In the first Born approximation, an electron of wave number $k$ scatters with an amplitude that is the Fourier transform of the atom's potential energy. Beam energy and scattering angle $\theta$ enter only through the wave-vector change $q=2k\sin(\theta/2)$. For a nuclear charge screened over a length $a$,

$$\frac{d\sigma}{d\Omega}\propto\frac{1}{(q^2+1/a^2)^2}.$$

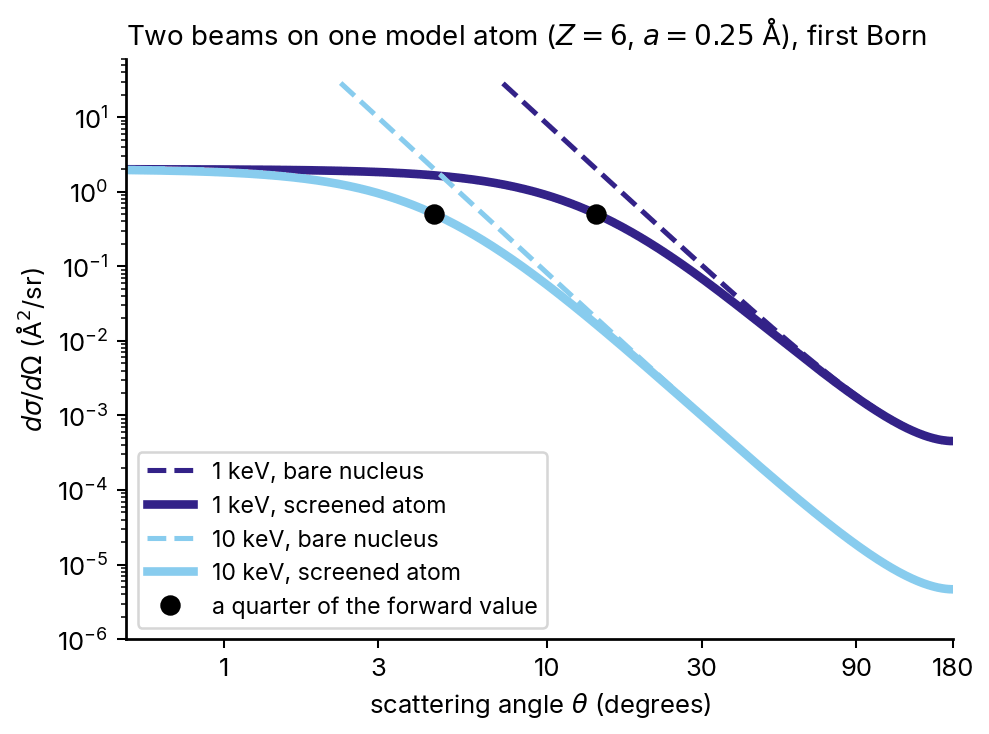

Start at the left edge. Where $qa\ll1$, waves from all parts of the atom add in phase. The amplitude is then the volume integral of the potential energy, which contains no $k$, so the solid curves share one plateau. This exact agreement is a first-order result.

Next, the black dots. The cross section falls to a quarter when $q=1/a$. Read the angle of the left dot, on the 10 keV curve: with $k=51.2$ Å$^{-1}$, $1/[2k\sin(\theta/2)]$ returns the screening length in the title. At a tenth of the energy, $k$ is $\sqrt{10}$ times smaller, and the dot sits at an angle about $\sqrt{10}$ times larger.

Beyond the dots, $1/a^2$ becomes negligible and each solid curve joins its dashed one: large $q$ resolves the nucleus inside its screening. There $d\sigma/d\Omega\propto q^{-4}$, so at equal angle the beams differ by $(\sqrt{10})^4=100$, the two decades at the right edge.

The final flattening is geometry: $\sin(\theta/2)$ levels off, and $q$ cannot exceed $2k$.